\section*{Minimax EWMA weight for an uncertain gain: the pure random-walk assumption}

\subsection*{Statement}

A process with gain $b$ is steered run by run with a model gain $b_0$ and an EWMA weight $L$. The gain ratio $r=b/b_0$ is constant in time and known to lie in $[r_1,r_2]$, with $0<r_1<r_2$. If the disturbance is a pure random walk with step variance $\sigma^2$, the weight that minimises the worst-case output variance, and that variance, are
\begin{equation}
L_0=\frac{2}{r_1+r_2},\qquad W_0=F\sigma^2,\qquad F=\frac{(r_1+r_2)^2}{4r_1r_2}.
\label{eq:base}
\end{equation}
The known-gain optimum is $\sigma^2$, so $F$ is the price of not knowing the gain.

The assumption examined here is that the disturbance is a random walk and nothing else. Let each run also carry independent noise of variance $s^2$, and put $q=s^2/\sigma^2$. The minimax weight and the worst-case variance become
\begin{equation}
L_q=L_0\,\frac{2}{1+\sqrt{1+4q/F}},\qquad
W_q=\frac{\sigma^2}{r_1r_2L_q^2},
\label{eq:full}
\end{equation}
and to first order in $q$
\begin{equation}
L_q\simeq L_0\left(1-\frac{q}{F}\right),\qquad
W_q\simeq\sigma^2\,(F+2q).
\label{eq:first}
\end{equation}
The noise lowers the weight. If $L_0$ is kept in spite of the noise, the worst-case variance is instead
\begin{equation}
W_{\mathrm{keep}}=\sigma^2\left[F+q\left(1+\frac{r_2}{r_1}\right)\right].
\label{eq:keep}
\end{equation}

\subsection*{Model and conventions}

The output of run $t$ is $y_t=bx_t+D_t$, where $x_t$ is the input and $D_t$ the disturbance. The target is $T$ and the deviation is $e_t=y_t-T$. Each output is measured without error before the next run starts. The controller keeps an estimate $a_t$ of the disturbance and sets
\begin{equation}
a_t=a_{t-1}+L\,(y_t-b_0x_t-a_{t-1}),\qquad x_{t+1}=\frac{T-a_t}{b_0}.
\label{eq:ctrl}
\end{equation}
The disturbance is
\begin{equation}
D_t=m_t+v_t,\qquad m_{t+1}=m_t+w_{t+1}.
\label{eq:dist}
\end{equation}
The steps $w_t$ have variance $\sigma^2>0$ and the noise terms $v_t$ have variance $s^2$. All of them have zero mean and are mutually independent. The noise $v_t$ is a real variation of the product, so it counts in the output variance. ``Variance'' means the stationary variance of $e_t$.

The weight $L$ may be any positive number. If $r_1+r_2\ge 2$, which a suitable choice of $b_0$ secures, then $L_0$ and $L_q$ lie in the interval $(0,1]$ of a weighted average.

\subsection*{Where the assumption enters}

Since $b_0x_t=T-a_{t-1}$, the bracket in (\ref{eq:ctrl}) equals $e_t$. Hence $a_t-a_{t-1}=Le_t$, and the input changes by $x_{t+1}-x_t=-Le_t/b_0$. With $u=rL$, the deviation obeys
\begin{equation}
e_{t+1}=(1-u)\,e_t+w_{t+1}+v_{t+1}-v_t .
\label{eq:rec}
\end{equation}
For a pure random walk the last two terms are absent. The forcing $w_{t+1}$ is then independent of $e_t$, and the choice $u=1$ removes the whole past from the next deviation.

With noise, the forcing contains $-v_t$, while $e_t$ contains $+v_t$. The two combine to $(1-u)v_t-v_t=-u\,v_t$. The controller has answered a disturbance that does not persist, and the answer appears in the next run with factor $-u$. This is the point at which the assumption acts, and it is why a smaller weight becomes favourable.

\subsection*{Proof: variance at a fixed gain}

Take $0<u<2$, so that $|1-u|<1$ and a stationary variance $V$ exists. From (\ref{eq:rec}), the covariance of $e_t$ and $v_t$ is $s^2$. Taking the variance of both sides of (\ref{eq:rec}) gives
\begin{equation}
V=(1-u)^2V+\sigma^2+2s^2-2(1-u)s^2 .
\end{equation}
Because $1-(1-u)^2=u(2-u)$, it follows that
\begin{equation}
\frac{V(u)}{\sigma^2}=\frac{1+2qu}{u(2-u)}
=\frac{1}{2u}+\frac{\frac12+2q}{2-u}.
\label{eq:V}
\end{equation}
Both terms on the right are strictly convex on $0<u<2$, and so is $V$.

If $u\ge 2$, then $|1-u|\ge 1$. The contributions of past steps $w$ to the variance of $e_t$ add up without bound. A weight with $r_2L\ge 2$ is therefore excluded from the minimax problem.

\subsection*{Proof: the minimax weight}

For fixed $L$ the value $u=rL$ runs over $[u_1,u_2]$, with $u_1=r_1L$ and $u_2=r_2L$. A convex function on an interval takes its maximum at an end, so the worst case is the larger of $V(u_1)$ and $V(u_2)$. Their difference is
\begin{equation}
\frac{V(u_1)-V(u_2)}{\sigma^2}=
\frac{(u_2-u_1)\,(2-u_1-u_2-2q\,u_1u_2)}{u_1u_2(2-u_1)(2-u_2)} .
\label{eq:diff}
\end{equation}
It vanishes when
\begin{equation}
(r_1+r_2)L+2q\,r_1r_2L^2=2 .
\label{eq:quad}
\end{equation}
The left side increases from zero with $L$, so there is one positive root, $L_q$. At this root $u_1+u_2\le2$, and since $u_1>0$, also $u_2<2$.

The root is the minimax weight. Since $V(u_1)=V(u_2)$ there and $V$ is strictly convex, the minimum of $V$ lies strictly between $u_1$ and $u_2$. Thus $V$ falls with $u$ up to $u_1$ and rises from $u_2$ on. A smaller $L$ raises the variance at $r_1$, and a larger $L$ raises the variance at $r_2$. Either change makes the worst case worse.

To solve (\ref{eq:quad}), write $L_q=gL_0$ and $z=q/F$. The equation becomes
\begin{equation}
g+zg^2=1,\qquad g=\frac{2}{1+\sqrt{1+4z}},
\label{eq:g}
\end{equation}
which is the first part of (\ref{eq:full}). For the variance, (\ref{eq:quad}) gives $2-u_1=u_2(1+2qu_1)$. Inserted in (\ref{eq:V}), this yields $V(u_1)=\sigma^2/(u_1u_2)$, the second part of (\ref{eq:full}). At $q=0$ one has $g=1$, and (\ref{eq:base}) is recovered.

\subsection*{Proof: the first correction and its error}

From (\ref{eq:g}), $0<g\le1$ and $g=1-zg^2\ge1-z$. For $0\le z\le1$, using this lower bound once more gives $g\le1-z(1-z)^2$, and therefore
\begin{equation}
1-z\le g\le 1-z+2z^2 .
\label{eq:gb}
\end{equation}
This proves the first-order weight in (\ref{eq:first}), with a relative error in units of $L_0$ of at most $2z^2$.

Since $r_1r_2L_0^2=1/F$, the worst-case variance is $W_q=F\sigma^2/g^2$. Dividing $g+zg^2=1$ by $g$ and by $g^2$ gives $1/g=1+zg$ and $1/g^2=1/g+z$. Hence $1/g^2=1+z+zg$, and the bounds $1-z\le g\le1$ lead to
\begin{equation}
F+2q-\frac{q^2}{F}\;\le\;\frac{W_q}{\sigma^2}\;\le\;F+2q .
\label{eq:Wb}
\end{equation}
The first-order variance is thus an upper bound. Its noise term $2q\sigma^2=2s^2$ does not depend on the gain interval.

\subsection*{Proof: the cost of keeping the old weight}

With $L=L_0$ one has $u_1+u_2=2$ and $u_1u_2=1/F$. Both denominators in (\ref{eq:V}) then equal $1/F$, and the numerator is larger at $u_2$. The worst case is the high-gain end, with $V(u_2)=F\sigma^2(1+2qu_2)$. Since $Fu_2=1/u_1=(r_1+r_2)/(2r_1)$, this is (\ref{eq:keep}). Compared with the retuned weight, the first-order excess is $q\,(r_2/r_1-1)\,\sigma^2$.

\subsection*{Effect on the price of not knowing the gain}

The known-gain optimum also changes. Setting the derivative of (\ref{eq:V}) to zero gives $u+qu^2=1$, which is (\ref{eq:g}) with $F=1$. The same algebra as before gives the minimum $V_*=\sigma^2/u_*^2$, where $u_*=2/(1+\sqrt{1+4q})$. The ratio of the worst-case variance to this optimum is
\begin{equation}
P_q=\frac{W_q}{V_*}=F\left[\frac{1+\sqrt{1+4q/F}}{1+\sqrt{1+4q}}\right]^2
\simeq F-2(F-1)\,q .
\label{eq:P}
\end{equation}
Run noise raises both variances, but to first order it lowers their ratio.

\subsection*{Size in an LPCVD model}

Consider a model LPCVD step in which film thickness is controlled through deposition time. The gain $b$ is the deposition rate. The temperature stays fixed during a series of runs, at a point of its window that the controller does not know. The rate at the fast end of the window is 2 times that at the slow end. The model gain $b_0$ is the mean of the two end rates, so $r_1=$ 0.667, $r_2=$ 1.33 and $r_1+r_2=2$.

The drift step is assumed to be $\sigma=$ 1 nm per run and the run noise $s=$ 0.3 nm, both the same throughout the window. Then $q=$ 0.09. The results below belong to this model.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & $q=0$ & First order & Closed form\\
\hline
Minimax weight $L_q$ & 1.000 & 0.920 & 0.931\\
Worst variance $W_q/\sigma^2$ & 1.125 & 1.305 & 1.299\\
Known-gain optimum $V_*/\sigma^2$ & 1 & 1.180 & 1.173\\
Ratio $P_q$ & 1.125 & 1.103 & 1.107\\
Weight kept, $W_{\mathrm{keep}}/\sigma^2$ & 1.125 & 1.395 & 1.395\\
\hline
\end{tabular}
\end{center}

The first correction lowers the weight by 8\,\%; the closed form gives 6.93\,\%. Without noise the minimax controller uses $L_0=1$, so its estimate rests on the latest run alone. With noise it averages over earlier runs as well.

At the retuned weight the worst-case standard deviation is 1.140 nm. Keeping $L_0$ gives 1.181 nm, reached at the fast end of the window. In variance, keeping the old weight costs 7.41\,\% more than retuning.

Keeping $L_0$ is compared with retuning to $L_q$ in a plot of the worst-case variance, in units of $\sigma^2$, against the noise ratio $q$, with the end rates held at $r_1=$ 0.667 and $r_2=$ 1.33. The two choices agree at $q=0$, and the penalty for keeping the old weight grows with the noise. The first-order line stays close to the closed form at the marked $q=$ 0.09 of the model step, but lies visibly above it at larger $q$.

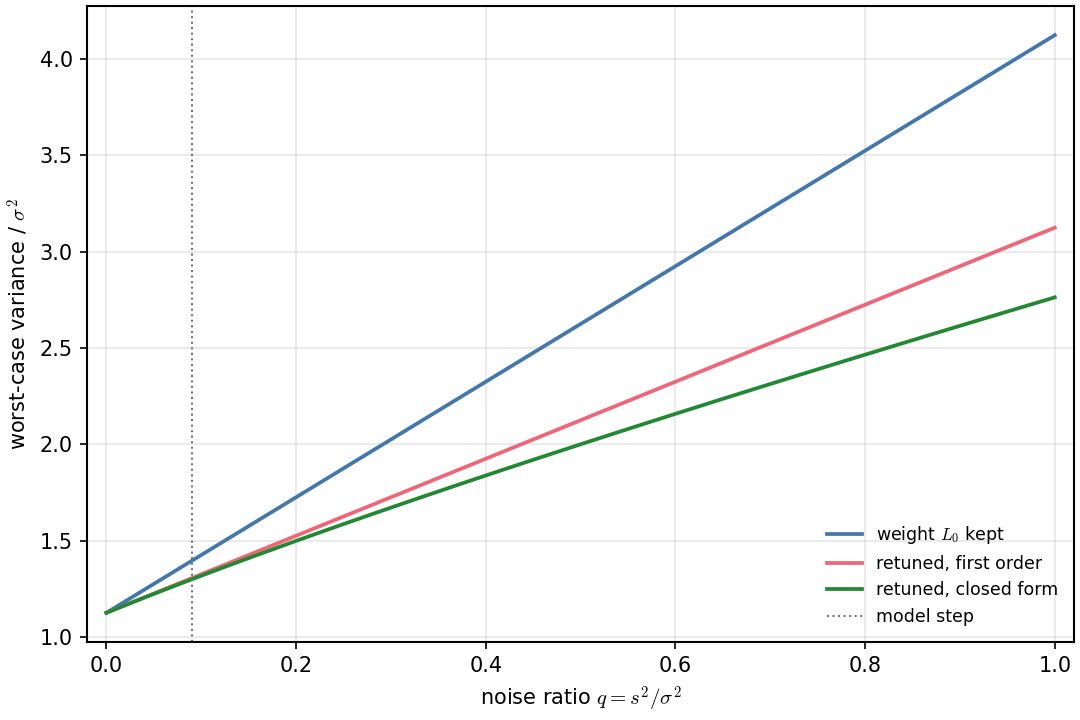

